\section*{Stationary level shifts from adiabatic switching}

A weak perturbation switched on as $e^{\eta t}$ from $t=-\infty$ carries an isolated level, as $\eta\to0$, into the perturbed stationary state. The logarithmic derivative of the amplitude of the initial level, multiplied by $i\hbar$, tends to the stationary level shift, and the part of the amplitude that has no limit is a phase factor. These statements are formulated and proved below to all orders for a bounded perturbation smaller than a quarter of the distance to the nearest other level.

\subsection*{Premises and notation}

\begin{enumerate}
\item The time-independent self-adjoint operator $H_0$ has a complete orthonormal set of eigenvectors $|m\rangle$ with eigenvalues $E_m$. The initial level $a$ is nondegenerate and isolated:
\begin{equation}
D=\inf_{m\ne a}|E_a-E_m|>0 .
\end{equation}
\item The time-independent perturbation $V$ is Hermitian and bounded, with matrix elements $V_{ml}=\langle m|V|l\rangle$ and operator norm $v$, and
\begin{equation}\label{eq:small}
y=\frac{v}{D}<\frac14 .
\end{equation}
\item For $t\le0$ the state obeys
\begin{equation}\label{eq:tdse}
i\hbar\frac{d}{dt}|\psi\rangle=(H_0+sV)|\psi\rangle ,\qquad s=e^{\eta t},\qquad \eta>0 .
\end{equation}
The switching factor $s$ rises from $0$ to $1$, and the energy associated with the switching rate is written $\varepsilon=\hbar\eta$.
\item The system starts in level $a$: the vector $e^{iE_at/\hbar}|\psi(t)\rangle$ tends to $|a\rangle$ in norm as $t\to-\infty$.
\end{enumerate}

The amplitudes $c_m$ are defined by $|\psi\rangle=\sum_m c_m e^{-iE_mt/\hbar}|m\rangle$. The quantities to be studied are the complex shift $\Delta$ and the state $|\phi\rangle$ in intermediate normalisation,
\begin{equation}\label{eq:def}
\Delta=i\hbar\frac{d\ln c_a}{dt},\qquad
|\phi\rangle=\frac{|\psi\rangle}{\langle a|\psi\rangle},\qquad \langle a|\phi\rangle=1 .
\end{equation}
The logarithm is the continuous branch that vanishes at $t=-\infty$. Both $\Delta$ and $|\phi\rangle$ are regarded as functions of $s$ that depend on the parameter $\eta$. The limit $\eta\to0$ is taken at fixed $s$, and a bar marks the value of a quantity in that limit.

\subsection*{Statement}

\textbf{(A) Finite switching rate.} For every $\eta>0$ the amplitude $c_a$ is nonzero at all $t\le0$, and $\Delta$ and $|\phi\rangle$ are power series in $s$ that converge uniformly in $s$ and $\eta$. The first terms of the shift are
\begin{equation}\label{eq:main}
i\hbar\frac{d\ln c_a}{dt}=V_{aa}\,e^{\eta t}
+\sum_{m\ne a}\frac{|V_{ma}|^2\,e^{2\eta t}}{E_a-E_m+i\hbar\eta}+\rho .
\end{equation}
The remainder $\rho$ is of third order in $V$ and has a bound independent of $\eta$ at fixed $s$:
\begin{equation}\label{eq:rem}
|\rho|\le vs\,[\,C(ys)-1-ys\,],\qquad C(z)=\frac{2}{1+\sqrt{1-4z}} .
\end{equation}

\textbf{(B) Shift and state.} As $\eta\to0$, $\Delta$ and $|\phi\rangle$ tend to limits that solve the stationary problem
\begin{equation}\label{eq:eig}
(H_0+sV)|\bar\phi\rangle=(E_a+\bar\Delta)|\bar\phi\rangle .
\end{equation}
Their power series are the Rayleigh--Schr\"odinger series. At full strength, $s=1$,
\begin{equation}\label{eq:rsE}
\bar\Delta=V_{aa}+\sum_{m\ne a}\frac{|V_{ma}|^2}{E_a-E_m}+O(V^3),
\end{equation}
\begin{equation}\label{eq:rsphi}
|\bar\phi\rangle=|a\rangle+\sum_{m\ne a}\frac{V_{ma}}{E_a-E_m}\,|m\rangle+O(V^2).
\end{equation}

\textbf{(C) The divergent phase.} Define the real functions
\begin{equation}\label{eq:theta}
\Theta(s)=\int_0^s\bar\Delta(u)\,\frac{du}{u},\qquad
Z(s)=\frac{1}{\langle\bar\phi|\bar\phi\rangle},
\end{equation}
\begin{equation}\label{eq:gamma}
\gamma(s)=-\int_0^s
\frac{\operatorname{Im}\langle\bar\phi|\partial_u\bar\phi\rangle}{\langle\bar\phi|\bar\phi\rangle}\,du ,
\end{equation}
none of which depends on $\eta$. Then
\begin{equation}\label{eq:lnc}
\ln c_a=-\frac{i\,\Theta}{\hbar\eta}+\frac12\ln Z+i\gamma+o(1),
\end{equation}
where $o(1)$ tends to zero with $\eta$. At $t=0$, with all functions taken at $s=1$,
\begin{equation}\label{eq:limit}
\lim_{\eta\to0}e^{i\Theta/\hbar\eta}\,|\psi(0)\rangle=e^{i\gamma}\sqrt{Z}\,|\bar\phi\rangle ,
\end{equation}
and the right side is a normalised eigenvector of $H_0+V$.

\subsection*{Proof}

\paragraph{Step 1. Separation of the amplitude.}
The difference of two solutions of \eqref{eq:tdse} is a solution, and its norm is constant because the Hamiltonian is self-adjoint. If both satisfy premise 4, this norm tends to zero as $t\to-\infty$, so the two solutions coincide. It is therefore enough to construct one solution with the required initial behaviour.

We seek it in the form
\begin{equation}\label{eq:ansatz}
|\psi\rangle=c_a(t)\,e^{-iE_at/\hbar}\,|\phi(s)\rangle ,\qquad \langle a|\phi\rangle=1 ,
\end{equation}
with $c_a\ne0$. On a function of $s$ the time derivative acts as $\eta s\,\partial_s$, and $i\hbar\,dc_a/dt=\Delta c_a$ by \eqref{eq:def}. Inserting \eqref{eq:ansatz} into \eqref{eq:tdse} and cancelling the common factor $c_ae^{-iE_at/\hbar}$ gives
\begin{equation}\label{eq:phi}
(E_a-H_0+i\varepsilon s\,\partial_s)|\phi\rangle=(sV-\Delta)|\phi\rangle .
\end{equation}
The component of the left side along $|a\rangle$ vanishes, since $\langle a|(E_a-H_0)=0$ and $\langle a|\phi\rangle$ is constant. The same component of the right side then gives
\begin{equation}\label{eq:delta}
\Delta=s\,\langle a|V|\phi\rangle .
\end{equation}
With the projector $Q=1-|a\rangle\langle a|$, which commutes with $H_0$, the remaining components are
\begin{equation}\label{eq:Q}
(E_a-H_0+i\varepsilon s\,\partial_s)\,Q|\phi\rangle=Q\,(sV-\Delta)|\phi\rangle .
\end{equation}
Equations \eqref{eq:delta} and \eqref{eq:Q} together are equivalent to \eqref{eq:phi}. They do not contain $c_a$, which follows afterwards from $\Delta$ by one integration.

\paragraph{Step 2. Recursion.}
Put
\begin{equation}\label{eq:series}
|\phi\rangle=\sum_{n\ge0}s^n|\phi_n\rangle ,\qquad
\Delta=\sum_{n\ge1}s^n\Delta_n ,
\end{equation}
with $|\phi_0\rangle=|a\rangle$ and $\langle a|\phi_n\rangle=0$ for $n\ge1$. The operator $s\,\partial_s$ multiplies the term of order $n$ by $n$. On the range of $Q$ the operator $E_a-H_0+in\varepsilon$ has the inverse
\begin{equation}\label{eq:R}
R_n=\sum_{m\ne a}\frac{|m\rangle\langle m|}{E_a-E_m+in\varepsilon},
\end{equation}
which by premise 1 exists for $\varepsilon=0$ as well. Comparing powers of $s$ in \eqref{eq:delta} and \eqref{eq:Q} gives, for $n\ge1$,
\begin{equation}\label{eq:rec}
\Delta_n=\langle a|V|\phi_{n-1}\rangle ,\qquad
|\phi_n\rangle=R_n\Big(V|\phi_{n-1}\rangle-\sum_{k=1}^{n-1}\Delta_k|\phi_{n-k}\rangle\Big).
\end{equation}
The term $k=n$ is absent from the sum because $Q|\phi_0\rangle=0$. By induction, $\Delta_n$ and $|\phi_n\rangle$ are of order $n$ in $V$. The denominator $in\varepsilon$, which would belong to $m=a$, occurs nowhere in \eqref{eq:rec}.

\paragraph{Step 3. Convergence, uniformly in the rate.}
Each denominator in \eqref{eq:R} has a real part of modulus at least $D$, so $\|R_n\|\le1/D$ for all $n$ and all $\varepsilon\ge0$. Write $p_n=\|\phi_n\|$, with $p_0=1$. The recursion gives $|\Delta_n|\le vp_{n-1}$ and
\begin{equation}
p_n\le y\Big(p_{n-1}+\sum_{k=1}^{n-1}p_{k-1}p_{n-k}\Big)
=y\sum_{k=1}^{n}p_{k-1}p_{n-k}.
\end{equation}
The Catalan numbers are defined by $C_0=1$ and $C_n=\sum_{k=1}^nC_{k-1}C_{n-k}$. Induction on $n$ therefore yields
\begin{equation}\label{eq:bound}
\|\phi_n\|\le C_ny^n ,\qquad |\Delta_n|\le v\,C_{n-1}y^{n-1}.
\end{equation}
By their recursion, the generating function $\sum_nC_nz^n$ satisfies $C=1+zC^2$. The root of this quadratic that is regular at $z=0$ is the function $C(z)=1+z+2z^2+\dots$ of \eqref{eq:rem}, whose Taylor series has radius of convergence $1/4$. Under \eqref{eq:small} both $\sum_nC_ny^n$ and $\sum_nnC_ny^n$ converge. By the Weierstrass test, the series for $|\phi\rangle$, $\partial_s|\phi\rangle$ and $\Delta/s$ converge uniformly for $0\le s\le1$ and $\varepsilon\ge0$. Since $C(y)<2$ for $y<1/4$, we also have
\begin{equation}\label{eq:q}
\|Q\phi\|\le q ,\qquad q=C(y)-1<1 .
\end{equation}

If $H_0$ is unbounded, its action on the sum has to be justified. Each $|\phi_n\rangle$ lies in the domain of $H_0$, and \eqref{eq:rec} gives $\|H_0\phi_n\|\le(|E_a|+n\varepsilon+D)\,C_ny^n$. The series $\sum_ns^nH_0|\phi_n\rangle$ thus converges, and because a self-adjoint operator is closed, its sum is $H_0|\phi\rangle$. The series \eqref{eq:series} consequently solve \eqref{eq:phi}.

\paragraph{Step 4. The amplitude.}
Integrating the definition of $\Delta$ with $dt=ds/(\eta s)$ gives
\begin{equation}\label{eq:int}
\ln c_a=\frac{1}{i\varepsilon}\int_0^s\Delta(u)\,\frac{du}{u}
=\sum_{n\ge1}\frac{\Delta_n\,s^n}{in\varepsilon}.
\end{equation}
For $\varepsilon>0$ this is finite, so $c_a\ne0$. As $t\to-\infty$, $s$ tends to zero, and hence $c_a\to1$ and $|\phi\rangle\to|a\rangle$. The vector \eqref{eq:ansatz} satisfies premises 3 and 4, and by Step 1 it is the solution.

The first pass through \eqref{eq:rec} gives
\begin{equation}\label{eq:first}
\Delta_1=V_{aa},\qquad
|\phi_1\rangle=\sum_{m\ne a}\frac{V_{ma}}{E_a-E_m+i\varepsilon}\,|m\rangle .
\end{equation}
The second pass, with $V_{am}=V_{ma}^*$, gives
\begin{equation}\label{eq:second}
\Delta_2=\sum_{m\ne a}\frac{|V_{ma}|^2}{E_a-E_m+i\varepsilon},\qquad
|\phi_2\rangle=R_2\,(V-V_{aa})|\phi_1\rangle .
\end{equation}
The terms $s\Delta_1$ and $s^2\Delta_2$ are those displayed in \eqref{eq:main}. For the rest, \eqref{eq:bound} gives
\begin{equation}
|\rho|\le vs\sum_{n\ge3}C_{n-1}(ys)^{n-1}=vs\,[\,C(ys)-1-ys\,].
\end{equation}
This proves (A).

\paragraph{Step 5. The limit of slow switching.}
At $\varepsilon=0$ all the operators $R_n$ reduce to one operator $\bar R$, and
\begin{equation}
R_n-\bar R=-in\varepsilon\,R_n\bar R ,\qquad
\|R_n-\bar R\|\le\frac{n\varepsilon}{D^2}.
\end{equation}
Each coefficient in \eqref{eq:series} is built from finitely many factors $V$ and $R_k$, so it tends to its value at $\varepsilon=0$. By \eqref{eq:bound}, the tail of each series beyond a sufficiently high order is as small as desired, for all $s$ and $\varepsilon$ at once. The finitely many terms before the tail converge uniformly in $s$. Hence $|\phi\rangle$, $\partial_s|\phi\rangle$ and $\Delta$ tend uniformly to $|\bar\phi\rangle$, $\partial_s|\bar\phi\rangle$ and $\bar\Delta$, whose coefficients obey
\begin{equation}\label{eq:rs}
\bar\Delta_n=\langle a|V|\bar\phi_{n-1}\rangle ,\qquad
|\bar\phi_n\rangle=\bar R\Big(V|\bar\phi_{n-1}\rangle-\sum_{k=1}^{n-1}\bar\Delta_k|\bar\phi_{n-k}\rangle\Big).
\end{equation}
Step 3 includes the case $\varepsilon=0$, so these limits solve \eqref{eq:phi} without the derivative term, which is the eigenvalue equation \eqref{eq:eig}. The Rayleigh--Schr\"odinger series is by definition the power-series solution of \eqref{eq:eig} that starts from $|a\rangle$ and has $\langle a|\bar\phi\rangle=1$, and Step 2 shows that its coefficients are fixed by \eqref{eq:rs}. Setting $\varepsilon=0$ in \eqref{eq:first} and \eqref{eq:second} gives \eqref{eq:rsE} and \eqref{eq:rsphi}. This proves (B).

As an eigenvalue of a self-adjoint operator, $E_a+\bar\Delta$ is real. The function $\Theta$ is therefore real as well.

\paragraph{Step 6. Isolation of the divergence.}
Because \eqref{eq:int} carries a factor $1/\varepsilon$, the part of $\Delta$ that is linear in $\varepsilon$ contributes to the limit of the amplitude. To find it, rewrite \eqref{eq:phi} as
\begin{equation}
i\varepsilon s\,\partial_s|\phi\rangle=(H_0+sV-E_a-\Delta)|\phi\rangle
\end{equation}
and take the scalar product with $|\bar\phi\rangle$ at the same $s$. Letting the self-adjoint operator $H_0+sV$ act to the left and using \eqref{eq:eig}, we obtain
\begin{equation}
i\varepsilon s\,\langle\bar\phi|\partial_s\phi\rangle=(\bar\Delta-\Delta)\,\langle\bar\phi|\phi\rangle .
\end{equation}
The overlap on the right is $1+\langle\bar\phi|Q|\phi\rangle$, and by \eqref{eq:q} its modulus is at least $1-q^2>0$. Division by it is allowed and gives
\begin{equation}\label{eq:K}
\Delta=\bar\Delta-i\varepsilon s\,K ,\qquad
K=\frac{\langle\bar\phi|\partial_s\phi\rangle}{\langle\bar\phi|\phi\rangle}.
\end{equation}
Inserting this into \eqref{eq:int} yields, for every $\varepsilon>0$,
\begin{equation}\label{eq:split}
\ln c_a=-\frac{i\,\Theta(s)}{\varepsilon}-\int_0^sK(u)\,du .
\end{equation}

By Step 5 and the lower bound on the overlap, $K$ tends uniformly to $\bar K=\langle\bar\phi|\partial_s\bar\phi\rangle/\langle\bar\phi|\bar\phi\rangle$, so the limit may be taken under the integral. The real part of $\bar K$ is a derivative:
\begin{equation}
\operatorname{Re}\bar K=\frac12\,\partial_s\ln\langle\bar\phi|\bar\phi\rangle=-\frac12\,\partial_s\ln Z .
\end{equation}
With $Z(0)=1$ and the definition \eqref{eq:gamma}, it follows that $-\int_0^s\bar K\,du=\frac12\ln Z+i\gamma$, which establishes \eqref{eq:lnc}. At $t=0$, \eqref{eq:ansatz} reads $|\psi(0)\rangle=c_a|\phi(1)\rangle$, and multiplying by $e^{i\Theta/\varepsilon}$ before taking the limit gives \eqref{eq:limit}. This proves (C).

\subsection*{Consequences}

\paragraph{The two phases.}
Returning to the time variable in \eqref{eq:theta} gives
\begin{equation}\label{eq:dyn}
\frac{\Theta}{\hbar\eta}=\frac1\hbar\int_{-\infty}^t\bar\Delta(e^{\eta t'})\,dt' ,\qquad
\Theta=\sum_{n\ge1}\frac{\bar\Delta_n\,s^n}{n}.
\end{equation}
The divergent phase is thus the dynamical phase accumulated by the instantaneous level shift, in which the term of order $n$ acts for an effective time $1/(n\eta)$. It cancels from $|\psi\rangle\langle\psi|$. The expectation value of every bounded observable at $t=0$ therefore tends to its value in the perturbed eigenstate, and the survival probability $|c_a|^2$ tends to $Z$.

For the unit vector $|\chi\rangle=\sqrt Z\,|\bar\phi\rangle$ one has $\langle\chi|\partial_s\chi\rangle=i\operatorname{Im}\bar K$. Hence $\gamma=\int_0^s i\langle\chi|\partial_u\chi\rangle\,du$ is the geometric (Berry) phase in the gauge where $\langle a|\chi\rangle$ is positive. Inserting the series into \eqref{eq:gamma}, and noting that $\langle\bar\phi_1|\bar\phi_1\rangle$ is real, gives
\begin{equation}
\gamma=-\frac{s^3}{3}\operatorname{Im}\langle\bar\phi_1|\bar\phi_2\rangle+O(V^4).
\end{equation}
If all $V_{ml}$ are real, \eqref{eq:rs} produces real components at every order and $\gamma=0$.

\paragraph{The amplitude through second order.}
Separating the first two terms of \eqref{eq:int} into real and imaginary parts gives
\begin{equation}\label{eq:arg}
\operatorname{Im}\ln c_a=-\frac1\varepsilon\Big[sV_{aa}
+\frac{s^2}{2}\sum_{m\ne a}\frac{|V_{ma}|^2(E_a-E_m)}{(E_a-E_m)^2+\varepsilon^2}\Big]+O(V^3),
\end{equation}
\begin{equation}\label{eq:mod}
\ln|c_a|^2=-s^2\sum_{m\ne a}\frac{|V_{ma}|^2}{(E_a-E_m)^2+\varepsilon^2}+O(V^3).
\end{equation}
The right side of \eqref{eq:mod} is $-s^2\|\phi_1\|^2$ to this order, so the probability lost from level $a$ equals that gained by the other levels. This finite loss comes from the term $i\hbar\eta$ in the denominator of \eqref{eq:main}, multiplied by the factor $1/(2\eta)$ from the time integral.

Exponentiating \eqref{eq:int} gives the perturbation series of the amplitude itself,
\begin{equation}
c_a=1+\frac{sV_{aa}}{i\varepsilon}
+s^2\Big(\frac{\Delta_2}{2i\varepsilon}-\frac{V_{aa}^2}{2\varepsilon^2}\Big)+O(V^3).
\end{equation}
By \eqref{eq:split}, its inverse powers of $\varepsilon$ arise from expanding the unimodular factor $e^{-i\Theta/\varepsilon}$.

\subsection*{Illustration: Stark shift of the $J=0$ level of a polar rotor}

Take a rigid rotor with a fixed dipole moment as a model of a polar diatomic process-gas molecule. It is given the atomic masses of hydrogen fluoride, $m_1={}$1.008 amu and $m_2={}$18.998 amu. Its bond length $r={}$0.9 \AA{} and dipole moment $d={}$2 debye are assumed parameters, and the numbers below are those of the model. An electric field $Fe^{\eta t}$ with $F={}$200 kV/cm points along $z$. With $\theta$ the angle between dipole and field,
\begin{equation}
E_J=BJ(J+1),\qquad B=\frac{\hbar^2(m_1+m_2)}{2m_1m_2r^2},\qquad
V=-W\cos\theta ,\qquad W=dF .
\end{equation}
The perturbation conserves the angular momentum about $z$, so the state that starts from $J=0$ stays in the span of the spherical harmonics $|J\rangle=Y_{J0}$. The recurrence relation of the Legendre polynomials gives the nonzero matrix elements
\begin{equation}\label{eq:cos}
V_{J+1,J}=V_{J,J+1}=-\frac{W\,(J+1)}{\sqrt{(2J+1)(2J+3)}} ,
\end{equation}
in particular $V_{10}=-W/\sqrt3$ and $V_{21}=-2W/\sqrt{15}$.

For $a=0$ the gap is $D=2B$, and $v=W$ because multiplication by $\cos\theta$ has norm one. The parameters give $B={}$2.70 meV, $W={}$0.833 meV and $y={}$0.154, so that \eqref{eq:small} holds. The matrix elements are real, so $\gamma=0$. Each factor $V$ changes $J$ by one; by induction in \eqref{eq:rec}, $|\phi_n\rangle$ has the parity $(-1)^n$ and $\Delta_n$ vanishes for odd $n$.

The recursion gives
\begin{equation}
|\phi_1\rangle=\frac{W}{\sqrt3\,(2B-i\varepsilon)}\,|1\rangle ,\qquad
|\phi_2\rangle=\frac{2W^2}{3\sqrt5\,(2B-i\varepsilon)(6B-2i\varepsilon)}\,|2\rangle ,
\end{equation}
\begin{equation}
\langle1|\phi_3\rangle=-\frac{V_{12}\langle2|\phi_2\rangle-\Delta_2\langle1|\phi_1\rangle}{2B-3i\varepsilon}.
\end{equation}
From $\Delta_n=V_{01}\langle1|\phi_{n-1}\rangle$ we obtain
\begin{equation}\label{eq:d2}
\Delta_2=-\frac{W^2}{3(2B-i\varepsilon)},
\end{equation}
\begin{equation}\label{eq:d4}
\Delta_4=\frac{W^4}{3(2B-i\varepsilon)(2B-3i\varepsilon)}
\left[\frac{1}{3(2B-i\varepsilon)}-\frac{4}{15(6B-2i\varepsilon)}\right].
\end{equation}
At $t=0$ and through fourth order in the field,
\begin{equation}\label{eq:rot}
\Delta=\Delta_2+\Delta_4 ,\qquad
\ln c_0=\frac{\Delta_2}{2i\varepsilon}+\frac{\Delta_4}{4i\varepsilon}.
\end{equation}
With $w=W/B$, setting $\varepsilon=0$ in \eqref{eq:d2} and \eqref{eq:d4} and using \eqref{eq:dyn} gives, to the same order,
\begin{equation}\label{eq:stark}
\bar\Delta=B\Big(-\frac{w^2}{6}+\frac{11\,w^4}{1080}\Big),\qquad
\Theta=B\Big(-\frac{w^2}{12}+\frac{11\,w^4}{4320}\Big).
\end{equation}
Inserting the terms of \eqref{eq:d2} and \eqref{eq:d4} linear in $\varepsilon$ into \eqref{eq:rot} and comparing with \eqref{eq:lnc} gives
\begin{equation}\label{eq:Z}
\ln Z=\frac1i\,\frac{\partial}{\partial\varepsilon}\Big(\Delta_2+\frac{\Delta_4}{2}\Big)\Big|_{\varepsilon=0}=-\frac{w^2}{12}+\frac{169\,w^4}{12960}.
\end{equation}

Here $w={}$0.309. The second-order Stark shift is −0.04288 meV and the fourth-order term is 2.5 × 10⁻⁴ meV. The table lists the values of \eqref{eq:rot} for three switching times $1/\eta$, with $\arg c_0=\operatorname{Im}\ln c_0$ in radians; its last row follows from \eqref{eq:stark} and \eqref{eq:Z}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$1/\eta$ (ps) & $\operatorname{Re}\Delta$ (meV) & $\operatorname{Im}\Delta/\operatorname{Re}\Delta$ & $\arg c_0$ & $-\Theta/\hbar\eta$ & $1-|c_0|^2$ (\%)\\
\hline
1 & −0.04206 & 0.119 & 0.03202 & 0.03248 & 0.7706\\
10 & −0.04262 & 0.0119 & 0.3247 & 0.3248 & 0.7803\\
100 & −0.04263 & 0.00119 & 3.248 & 3.248 & 0.7804\\
$\infty$ & −0.04263 & $0$ & $\infty$ & $\infty$ & 0.7804\\
\hline
\end{tabular}
\end{center}

Diagonalising $H_0+V$ with the elements \eqref{eq:cos} in the basis $J=0,\dots,9$ gives a lowest eigenvalue of −0.04263 meV, which agrees with \eqref{eq:stark} to better than one part in a thousand. The corresponding eigenvector has a weight of 0.781\,\% outside $J=0$. As the switching becomes slower, the phase of $c_0$ thus grows in proportion to $1/\eta$, while the fourth-order shift and loss of population of the model settle at the stationary values −0.0426 meV and 0.780\,\%.

The complex shift $\Delta$ of \eqref{eq:rot} is plotted, as its real and imaginary parts, against the switching time $1/\eta$ at $t=0$ and fixed $w={}$0.309. Fast and slow switching meet near $1/\eta={}$0.12 ps, where $\hbar\eta$ equals the gap $2B$, the imaginary part is largest in modulus and the real part has reached about half its final value. For slower switching the imaginary part vanishes in proportion to $\eta$ and the real part settles at the stationary shift $\bar\Delta$, as statement (B) requires.

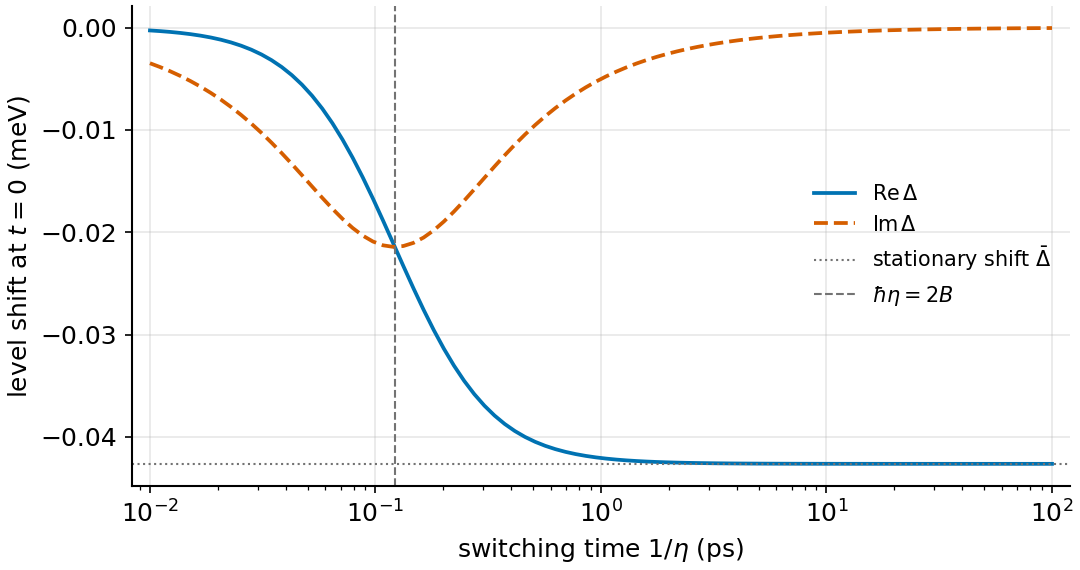

